\section*{When the transition-state wells are not equal: a correction to path degeneracy}

Consider a model reactor for silicon carbide growth in which propane supplies the carbon and methyl radicals abstract hydrogen from it:
\begin{align}
\mathrm{CH_3 + C_3H_8} &\rightleftharpoons \mathrm{CH_4 + CH_2CH_2CH_3} && \text{(primary site)},\\
\mathrm{CH_3 + C_3H_8} &\rightleftharpoons \mathrm{CH_4 + CH_3CHCH_3} && \text{(secondary site)}.
\end{align}
A mechanism generator assigns each reaction a rate rule multiplied by a count of equivalent paths. This count assumes that the paths have equal weight. Below, that assumption is located in the derivation, dropped for the primary site, and replaced by a correction.

\subsection*{1. The generated rate}

All species are ideal gases, energies are molar, and $p^\circ$ is the standard pressure. Group additivity writes
\begin{equation}
H=\sum_g H_g,\qquad C_p=\sum_g C_{p,g},\qquad
S=\sum_g S_g-R\ln\sigma+R\ln n .
\end{equation}
Here $\sigma$ is the total symmetry number, external times internal, and $n$ is the number of optical isomers. The group values $S_g$ are intrinsic: they describe a molecule whose internal rotors run through a full turn, before any division by symmetry.

Let the transition state (TS) also be a sum of groups. Transition-state theory with unit transmission coefficient gives, for two reactants,
\begin{equation}
k_f=\frac{k_BT}{h}\,\frac{RT}{p^\circ}\,
\exp\!\left(\frac{\Delta S^\ddagger}{R}\right)
\exp\!\left(-\frac{\Delta H^\ddagger}{RT}\right).
\end{equation}
Groups that are the same in the reactants and the TS cancel in $\Delta S^\ddagger$ and $\Delta H^\ddagger$. What remains depends on the reacting site and is collected in $k_{\rm rule}$. The symmetry terms stay outside:
\begin{equation}
k_f=\alpha\,k_{\rm rule},\qquad
\alpha=\frac{\sigma_R\,n_{TS}}{\sigma_{TS}\,n_R},
\end{equation}
where $\sigma_R$ and $n_R$ are products over the reactants. The reverse rate constant follows from
\begin{equation}
k_r=\frac{k_f}{K_c},\qquad
K_c=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right)
\left(\frac{p^\circ}{RT}\right)^{\Delta\nu},
\end{equation}
with $\Delta\nu$ the change in the number of moles of gas. Abstraction has $\Delta\nu=0$, so the pressure factor is 1.

\subsection*{2. Counting the paths}

Propane has external symmetry number 2 and two threefold methyl rotors, so $\sigma=2\cdot3\cdot3=18$. Planar methyl has $\sigma=6$. Neither has optical isomers.

In the primary TS two threefold tops remain: the attacking methyl and the far methyl of propane. Hence $\sigma_{TS}=9$. In the secondary TS there are three threefold tops: the attacking methyl and both methyls of propane. Hence $\sigma_{TS}=27$. With rotors taken through full turns, $n_{TS}=1$ in both cases, because a full turn already includes mirror-image conformers. The counts are
\begin{equation}
\alpha_{\rm prim}=\frac{18\cdot 6}{9}=12,\qquad
\alpha_{\rm sec}=\frac{18\cdot 6}{27}=4 .
\end{equation}
These are six primary and two secondary hydrogens, each multiplied by the two faces of the attacking radical. The factor 2 for the faces belongs to $\alpha$ here; a rule stated per hydrogen atom would contain it instead.

\subsection*{3. Where equal weight enters}

Follow the torsion about the bond between the attacked carbon and the central carbon. In propane the top on this bond is a methyl group. Turning it by $2\pi/3$ exchanges identical hydrogens, so the torsional potential repeats three times per turn and the internal symmetry number 3 is correct.

In the primary TS one of those hydrogens is being transferred. The top no longer has threefold symmetry, and its three wells are distinct:
\begin{itemize}
\item one \emph{anti} well, where the breaking C--H bond points opposite to the far C--C bond;
\item two \emph{gauche} wells, which are mirror images and therefore have equal energy.
\end{itemize}
Mirror symmetry relates the gauche wells to each other, but it does not relate them to the anti well.

Counting well by well makes this visible. Keep the propane torsions in single wells, so that propane has $\sigma=2$, and let the attacking methyl turn freely, so that $\sigma_{TS}=3$. Then
\begin{equation}
\alpha_{\rm anti}=\frac{2\cdot6\cdot1}{3}=4,\qquad
\alpha_{\rm gauche}=\frac{2\cdot6\cdot2}{3}=8 .
\end{equation}
The factor 2 in the gauche count is $n_{TS}$ for the mirror-image pair. The sum is again 12, but adding 4 and 8 under one rate rule requires the same energy in all three wells. This is the assumption to be dropped.

The secondary TS does not need it for its C--C torsions. Both tops there are still methyl groups, and their threefold symmetry is intact.

\subsection*{4. The first correction}

Let $\phi$ be the torsion angle, with $\phi=0$ at the anti position. Treat the torsion as classical, separable from the other motions, and with a constant reduced moment of inertia. Suppose that the rule contains the threefold potential
\begin{equation}
V_0(\phi)=\frac{V_3}{2}\,(1-\cos3\phi)
\end{equation}
and that its energy is correct for the anti position. Now add the lowest harmonic that distinguishes anti from gauche:
\begin{equation}
W(\phi)=\frac{2\Delta}{3}\,(1-\cos\phi).
\end{equation}
It vanishes at $\phi=0$ and equals $\Delta$ at $\phi=\pm2\pi/3$. Thus $\Delta$ is the energy added at the gauche positions; it may have either sign.

The kinetic factor of the rotor cancels between the corrected and uncorrected rates. With $x=\Delta/RT$,
\begin{equation}
k_f=\alpha f k_{\rm rule},\qquad
f=\frac{\int_0^{2\pi}e^{-(V_0+W)/RT}\,d\phi}
{\int_0^{2\pi}e^{-V_0/RT}\,d\phi}
=\left\langle e^{-W/RT}\right\rangle_0 ,
\end{equation}
where $\langle\cdot\rangle_0$ is the average with weight $e^{-V_0/RT}$. Expanding the logarithm in $W$ gives
\begin{equation}
\ln f=-\frac{\langle W\rangle_0}{RT}
+\frac{\langle W^2\rangle_0-\langle W\rangle_0^2}{2(RT)^2}+\cdots .
\end{equation}

The weight is unchanged when $\phi$ increases by $2\pi/3$. Each average can therefore be taken over three angles at a time. Since
\begin{align}
\cos\phi+\cos\!\left(\phi+\tfrac{2\pi}{3}\right)+\cos\!\left(\phi+\tfrac{4\pi}{3}\right)&=0,\\
\cos^2\phi+\cos^2\!\left(\phi+\tfrac{2\pi}{3}\right)+\cos^2\!\left(\phi+\tfrac{4\pi}{3}\right)&=\tfrac32,
\end{align}
we have $\langle\cos\phi\rangle_0=0$ and $\langle\cos^2\phi\rangle_0=\tfrac12$. The mean of $W$ is $2\Delta/3$ and its variance is $2\Delta^2/9$, so
\begin{equation}
\boxed{\;\ln f=-\frac{2x}{3}+\frac{x^2}{9}+O(x^3)\;}
\end{equation}
The first term is the first correction. It is minus the average of the three well shifts $0,\Delta,\Delta$, divided by $RT$.

The barrier $V_3$ has dropped out of both terms. It enters at third order, through $\cos^3\phi=(3\cos\phi+\cos3\phi)/4$:
\begin{equation}
\frac{x^3}{81}\,\langle\cos3\phi\rangle_0
=\frac{x^3}{81}\,\frac{I_1(V_3/2RT)}{I_0(V_3/2RT)},
\end{equation}
with $I_0$ and $I_1$ modified Bessel functions. In the limit $V_3/RT\to\infty$ the weight contracts to the three minima of $V_0$, and
\begin{equation}
f\to\frac{1+2e^{-x}}{3},\qquad \alpha f\to 4+8e^{-x}.
\end{equation}
This is the well-by-well count of Section 3 with its Boltzmann weights restored.

\subsection*{5. Size for propane and methyl}

For the model TS take an assumed gauche shift $\Delta=2$ kJ/mol and an assumed torsional barrier $V_3=12$ kJ/mol. The table compares the first correction, the second-order formula and the full integral for $f$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $x$ & $2x/3$ & $2x/3-x^2/9$ & $-\ln f$, integral & $12f$\\
\hline
600 & 0.401 & 0.267 & 0.249 & 0.249 & 9.35\\
1000 & 0.241 & 0.160 & 0.154 & 0.154 & 10.3\\
1500 & 0.160 & 0.107 & 0.104 & 0.104 & 10.8\\
\hline
\end{tabular}
\end{center}

At 1000 K the primary rate constant is lower by 14.3\% than the plain count gives. The effective number of paths is 10.3 instead of 12. At all three temperatures the first correction slightly overstates the reduction, and the second-order formula agrees with the integral to within one percent of $\ln f$.

The first-correction curve lies below the full integral on both sides of $\Delta=0$, so it overstates the reduction for positive $\Delta$ and understates the increase for negative $\Delta$. The plot shows the effective path count $\alpha f$ of the primary site against $\Delta$, with $T=1000$ K and $V_3=12$ kJ/mol held fixed. The second-order formula stays much closer to the integral over the plotted range.

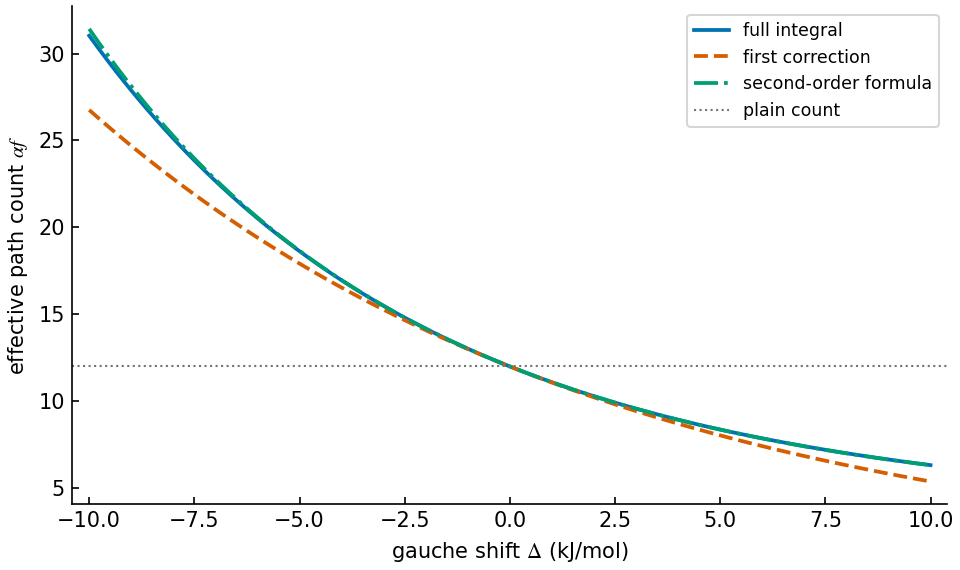

The secondary rate constant is unchanged, so the correction alters the product split. Let the rules for the two sites have equal prefactors, and let the primary barrier be higher by an assumed $\delta=10$ kJ/mol. The fraction of abstractions at primary sites is then
\begin{equation}
b=\frac{3f e^{-\delta/RT}}{1+3f e^{-\delta/RT}},\qquad
\frac{db}{d\ln f}=b(1-b).
\end{equation}
At 1000 K this fraction falls from 47.4\% for $f=1$ to 43.6\% with the integral value of $f$. The first-order estimate of the fall, $b(1-b)\,2x/3$ evaluated at $f=1$, is 4.00 percentage points.

\subsection*{6. Put it in the barrier, and in both directions}

For temperature-independent $\Delta$, the second-order formula changes the local Arrhenius energy by
\begin{equation}
\delta E=RT^2\frac{d\ln f}{dT}
=\frac{2\Delta}{3}-\frac{2\Delta^2}{9RT}.
\end{equation}
The matching change in the prefactor is
\begin{equation}
\delta\ln A=\ln f+\frac{\delta E}{RT}=-\frac{x^2}{9}.
\end{equation}
To first order the correction is therefore a barrier increase of $2\Delta/3$, here 1.33 kJ/mol, with the path count left at 12. The prefactor changes at second order, by 0.64\% at 1000 K.

The reverse reaction passes through the same TS. Its rate constant, $k_r=k_f/K_c$, receives the same factor $f$, because $K_c$ depends on the stable species and not on the TS. If $f$ is applied to the forward direction alone, the pair of rate constants implies the equilibrium constant $fK_c$. This is equivalent to a reaction free energy in error by
\begin{equation}
-RT\ln f\simeq\frac{2\Delta}{3}.
\end{equation}
At 1000 K the integral gives 1.28 kJ/mol for this error. Computing $k_r$ from the corrected $k_f$ removes it.

A rule calibrated on ethane does not absorb the correction. After attack on ethane, the other end of the C--C bond is still a methyl group, so the torsional potential remains threefold and $f=1$. The factor appears when the rule is transferred to the primary site of propane.

\subsection*{7. A test for a rule library}

Suppose an error $\varepsilon$ in $\ln k_f$ is acceptable. To first order, the plain count may be kept when
\begin{equation}
T>\frac{2|\Delta|}{3R\varepsilon}.
\end{equation}
For $\varepsilon=0.1$ and the assumed $\Delta$, this temperature is 1600 K, above every temperature in the table. The model library therefore needs the corrected barrier throughout that range.

\textbf{Exercise.} Reverse the sign of $\Delta$, so that the gauche positions are stabilised by the same amount. What is the effective path count at 1000 K?

\textbf{Answer.} Replacing $x$ by $-x$ gives $\ln f=2x/3+x^2/9$, with $x$ the positive table value. The effective count is 14.2. The linear term changes sign and the quadratic term does not, so the rise in $\ln k_f$ is larger than the fall found for positive $\Delta$.